# Minimum sub-fin length from punch-through and junction tunnelling

**Student:** A sub-fin is the silicon below the gated part of a fin, and it can leak from source to drain. Put a p-type stopper there and raise its doping until the leak closes. Where would a minimum length come from?

**Lecturer:** From a second demand on the same doping. More acceptors shorten the depletion layers but raise the field at the drain junction, and that field drives tunnelling. Let us state the model first.

1. The problem is one-dimensional along the line from source to drain. $L$ is the distance between the two metallurgical junctions.
2. Source and drain are n-type, and the stopper is p-type with uniform acceptor density $N$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Both junctions are abrupt.
3. A depleted part of the stopper has charge density $-qN$, with $q>0$. The rest of it is neutral and free of field. The potential drop inside the n-type regions is set to zero.
4. Source and stopper are at the same bias, and the drain is at $V_d\ge 0$. With the potential $\psi$ counted from the neutral stopper, the source sits at $V_{bi}>0$ and the drain at $U=V_{bi}+V_d$.
5. $V_{bi}$ is a fixed number for now.

The design has two requirements: the depletion layers must not merge, and the peak field $F_d$ at the drain junction must stay below a ceiling $F_c$. Fields here are magnitudes.

## One junction

**Student:** There are two junctions in one piece of silicon. Why may you solve them separately?

**Lecturer:** As long as they have not merged, a neutral region lies between them. There $\psi=0$ and $\psi'=0$, so each layer has its own complete set of boundary conditions. Take a junction with total drop $V$, measure $x$ from it into the stopper, and let $w$ be the depletion width. Poisson's equation is

$$\psi''=\frac{qN}{\varepsilon},\qquad \psi(w)=0,\qquad \psi'(w)=0 .$$

The slope vanishes at $w$ because there is no sheet charge at the depletion edge. Integrating twice from $w$ gives

$$\psi(x)=\frac{qN}{2\varepsilon}(w-x)^2,\qquad |\psi'(x)|=\frac{qN}{\varepsilon}(w-x).$$

Setting $\psi(0)=V$ fixes the width, and the field is largest at $x=0$:

$$w=\sqrt{\frac{2\varepsilon V}{qN}},\qquad F(0)=\frac{qNw}{\varepsilon}=\sqrt{\frac{2qNV}{\varepsilon}}. \tag{1}$$

For the source $V=V_{bi}$, and for the drain $V=U$. Therefore

$$w_s=\sqrt{\frac{2\varepsilon V_{bi}}{qN}},\qquad w_d=\sqrt{\frac{2\varepsilon U}{qN}},\qquad F_d=\sqrt{\frac{2qNU}{\varepsilon}}. \tag{2}$$

**Student:** You put a ceiling on the drain field. What protects the source junction?

**Lecturer:** The same ceiling. Its peak field is $\sqrt{2qNV_{bi}/\varepsilon}$, and $V_{bi}\le U$, so it does not exceed $F_d$.

## Why merger means punch-through

**Student:** Two depletion edges touching is a drawing, not a current. Why should I call it punch-through?

**Lecturer:** Look at the barrier that source electrons must climb. Before merger the lowest potential in the stopper is $0$, so the barrier is $qV_{bi}$ whatever the drain does. After merger the whole length is depleted. Measure $z$ from the source junction and write $a=qN/\varepsilon$. The solution of $\psi''=a$ with $\psi(0)=V_{bi}$ and $\psi(L)=V_{bi}+V_d$ is

$$\psi(z)=V_{bi}+\left(\frac{V_d}{L}-\frac{aL}{2}\right)z+\frac{a z^2}{2}.$$

Its slope vanishes at

$$z_0=\frac{L}{2}-\frac{V_d}{aL}.$$

If $z_0>0$, this is an interior minimum. The linear coefficient equals $-az_0$, so

$$\psi(z_0)=V_{bi}-\frac{a z_0^2}{2},$$

and the electron barrier is

$$q\left[V_{bi}-\psi(z_0)\right]=\frac{q a z_0^2}{2}. \tag{3}$$

**Student:** And how does that depend on the drain?

**Lecturer:** Differentiate. Since $\partial z_0/\partial V_d=-1/(aL)$,

$$\frac{\partial \psi(z_0)}{\partial V_d}=-a z_0\,\frac{\partial z_0}{\partial V_d}=\frac{z_0}{L}>0 .$$

The drain now raises the minimum and lowers the barrier. That is punch-through in this model.

**Student:** Does this join the unmerged solution without a jump?

**Lecturer:** Yes. From (2), $V_d/a=(w_d^2-w_s^2)/2$. At $L=w_s+w_d$ this gives

$$z_0=\frac{w_s+w_d}{2}-\frac{w_d-w_s}{2}=w_s ,$$

and the barrier is $qaw_s^2/2=qV_{bi}$, its unmerged value. For shorter $L$ at the same doping, $z_0$ is smaller, because $L/2$ falls and $V_d/(aL)$ grows. The barrier then lies below $qV_{bi}$. So the condition that keeps the drain away from the barrier is

$$w_s+w_d<L. \tag{4}$$

## Why a field ceiling limits tunnelling

**Student:** Tunnelling depends on the whole barrier, but you restrict the field at a single point. That looks too weak.

**Lecturer:** That point has the largest field in the layer, and this is enough for a bound. Consider an electron of fixed energy that crosses the gap $E_g$ from the valence band of the stopper towards the drain. Let $\eta$ be its energy above the local valence-band edge. Along the path $\eta$ runs from $0$ to $E_g$, and $d\eta=qF\,dx$ when $dx$ is counted along the motion. Take the WKB transmission, with a decay constant $\kappa(\eta)>0$ inside the gap that depends on $\eta$ alone:

$$\mathcal T=\exp\left(-2\int\kappa\,dx\right)=\exp\left(-2\int_0^{E_g}\frac{\kappa(\eta)}{qF}\,d\eta\right).$$

Everywhere on the path $F\le F_d<F_c$. Replacing $F$ by $F_c$ makes the integral smaller, so

$$\mathcal T<\exp\left(-\frac{2}{qF_c}\int_0^{E_g}\kappa(\eta)\,d\eta\right). \tag{5}$$

A permitted transmission thus translates into a ceiling $F_c$. The path length $\ell$ obeys a similar bound: $E_g=q\int F\,dx<qF_c\ell$, hence $\ell>E_g/(qF_c)$.

**Student:** What if the band bending is smaller than the gap?

**Lecturer:** Then no path of this kind exists inside the layer. It needs $qU\ge E_g$, which we shall test for the numbers at the end.

## The doping window

**Student:** Fine, two conditions. Now combine them.

**Lecturer:** Insert (2) into (4):

$$\sqrt{\frac{2\varepsilon}{qN}}\left(\sqrt{V_{bi}}+\sqrt{U}\right)<L .$$

Both sides are positive, so squaring keeps the inequality. Solving for $N$ gives a lower limit:

$$N>N_{lo}=\frac{2\varepsilon}{qL^2}\left(\sqrt{V_{bi}}+\sqrt{U}\right)^2. \tag{6}$$

The field condition $F_d<F_c$ becomes, also by squaring, an upper limit:

$$N<N_{hi}=\frac{\varepsilon F_c^2}{2qU}. \tag{7}$$

A doping that meets both exists if and only if $N_{lo}<N_{hi}$. Written out,

$$\frac{2\varepsilon}{qL^2}\left(\sqrt{V_{bi}}+\sqrt{U}\right)^2<\frac{\varepsilon F_c^2}{2qU}.$$

Multiply by $2qUL^2/(\varepsilon F_c^2)$, which is positive:

$$L^2>\frac{4U}{F_c^2}\left(\sqrt{V_{bi}}+\sqrt{U}\right)^2 .$$

The positive square root is the result:

$$\boxed{L>L_{min}=\frac{2\sqrt{V_{bi}+V_d}\left(\sqrt{V_{bi}}+\sqrt{V_{bi}+V_d}\right)}{F_c}} \tag{8}$$

**Student:** The permittivity has vanished. Depletion widths depend on it, so I suspect a slip.

**Lecturer:** Then derive it again without solving for the doping. The field in each layer is a triangle, and its area is the potential drop. At the drain $F_dw_d/2=U$, so at the ceiling $w_d=2U/F_c$. Both triangles have the same slope $qN/\varepsilon$, so their areas scale as the squares of their widths:

$$\frac{w_s}{w_d}=\sqrt{\frac{V_{bi}}{U}},\qquad w_s=\frac{2\sqrt{V_{bi}U}}{F_c}.$$

The sum $w_s+w_d$ is $L_{min}$ again. Voltage and peak field fix the widths. The permittivity determines which doping produces that slope, and so it appears in (6) and (7).

**Student:** Give me a limit that I can check in my head.

**Lecturer:** Set $V_d=0$. The two triangles are then equal, each with width $2V_{bi}/F_c$, and (8) gives $4V_{bi}/F_c$.

**Student:** And how wide is the window once $L$ exceeds the minimum?

**Lecturer:** Divide (7) by (6):

$$\frac{N_{hi}}{N_{lo}}=\left(\frac{L}{L_{min}}\right)^2. \tag{9}$$

At $L=L_{min}$ the two limits coincide. Both inequalities are strict, so no doping is left there.

## A built-in potential that follows the doping

**Student:** I still object to premise 5. Change the stopper doping and its Fermi level moves, so $V_{bi}$ is not fixed.

**Lecturer:** Let it move, then. Assume non-degenerate holes in the neutral stopper, complete ionisation, and band edges and source and drain doping that do not depend on $N$. The hole density $N$ then sets the Fermi level through a Boltzmann factor, and

$$V_{bi}(N)=V_T\ln\frac{N}{N_0},\qquad V_T=\frac{k_BT}{q},$$

where $N_0$ does not depend on $N$. Restrict $N$ to the range where $V_{bi}(N)>V_T$. By (2), the squared field is proportional to $N\,(V_{bi}+V_d)$, and

$$\frac{d}{dN}\left[N\,(V_{bi}+V_d)\right]=V_{bi}+V_d+V_T>0 .$$

The squared drain width is proportional to $(V_{bi}+V_d)/N$, and

$$\frac{d}{dN}\,\frac{V_{bi}+V_d}{N}=\frac{V_T-V_{bi}-V_d}{N^2}<0 .$$

Setting $V_d=0$ gives the same sign for the source width.

**Student:** So the field still rises with doping and the widths still shrink. What does that buy?

**Lecturer:** Let $N^*$ be the doping in this range at which $F_d=F_c$. The field condition demands $N<N^*$, and each such doping has a total width above that at $N^*$. Hence $L$ must exceed $w_s(N^*)+w_d(N^*)$. Conversely, if $L$ exceeds that sum, continuity lets us choose $N$ slightly below $N^*$ and satisfy both conditions. The triangle argument at $N^*$ gives (8) once more, with $V_{bi}$ taken at $N^*$. The minimum length therefore keeps its form, provided the built-in potential belongs to the doping at which the window closes.

## Numbers for a silicon sub-fin

**Student:** Then put in numbers: 0.7 V on the drain and a ceiling of 1.5 MV/cm.

**Lecturer:** I take 300 K and an assumed built-in potential of 1.0 V, understood as the value at the closing doping. It makes the results those of the model. For silicon I use the compiled values $\varepsilon_r=$ 11.7 (Ioffe Institute) and $E_g=$ 1.12 eV (Wing 2021). The total drain drop is $U=$ 1.70 V.

At the ceiling the widths are

- source: $w_s=$ 17.4 nm,
- drain: $w_d=$ 22.7 nm.

Their sum is the minimum length:

$L_{min}=$ **40.1 nm**.

The window closes at the doping $N_{hi}=$ 4.28 × 10¹⁸ cm$^{-3}$. The thermal voltage is 25.9 mV, below $V_{bi}$, as the last argument required.

**Student:** Does the tunnelling path exist in this junction?

**Lecturer:** Yes, because $qU$ exceeds $E_g$. The bound on its length is $E_g/(qF_c)=$ 7.47 nm. The shortest path ends at the metallurgical junction, where the field is highest. On it the potential runs from $U-E_g/q$ to $U$, and $\psi=U(1-x/w_d)^2$ gives the length

$$\ell=w_d\left(1-\sqrt{1-\frac{E_g}{qU}}\right).$$

At the ceiling this is 9.43 nm, longer than the bound, as it must be.

**Student:** Now give me one length that works and one that fails.

**Lecturer:** Hold $V_{bi}$ at its assumed value for both. At $L=$ 50 nm the stopper may be doped between 2.75 × 10¹⁸ and 4.28 × 10¹⁸ cm$^{-3}$, a ratio of 1.56.

At $L=$ 30 nm the lower limit is 7.63 × 10¹⁸ cm$^{-3}$, above the upper one. There are two ways to see the conflict:

- Dope to that lower limit, where the depletion edges touch. The drain field is then 2.00 MV/cm, above the ceiling.
- Stay at $N_{hi}$ instead. The layers merge, and (3) gives a source barrier of 0.436 eV in place of 1.0 eV.

**Student:** So at 30 nm a change of doping exchanges one leakage path for the other.

**Lecturer:** Yes. With these voltages and this ceiling, both requirements can be met together once the sub-fin is longer than 40.1 nm.

$L$ is varied in the plot of the two doping limits for silicon, with $V_{bi}=$ 1.0 V, $V_d=$ 0.7 V and $F_c=$ 1.5 MV/cm held fixed. The lower limit falls with length and meets the constant upper limit at $L_{min}$. To the right of that crossing, the permitted dopings lie between the two curves; to the left there are none.

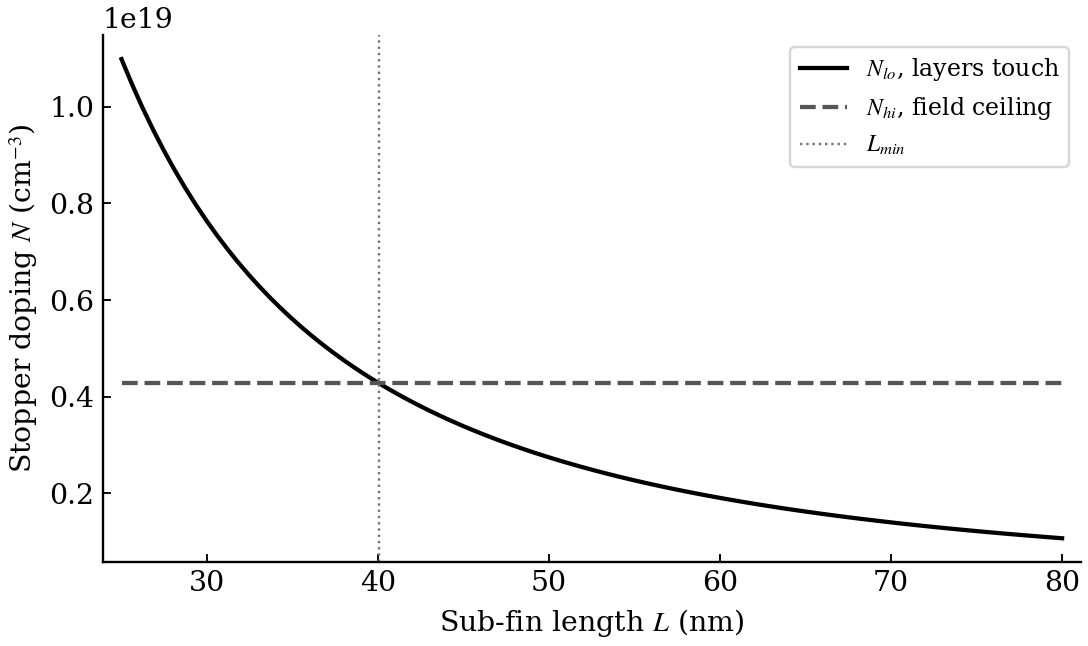

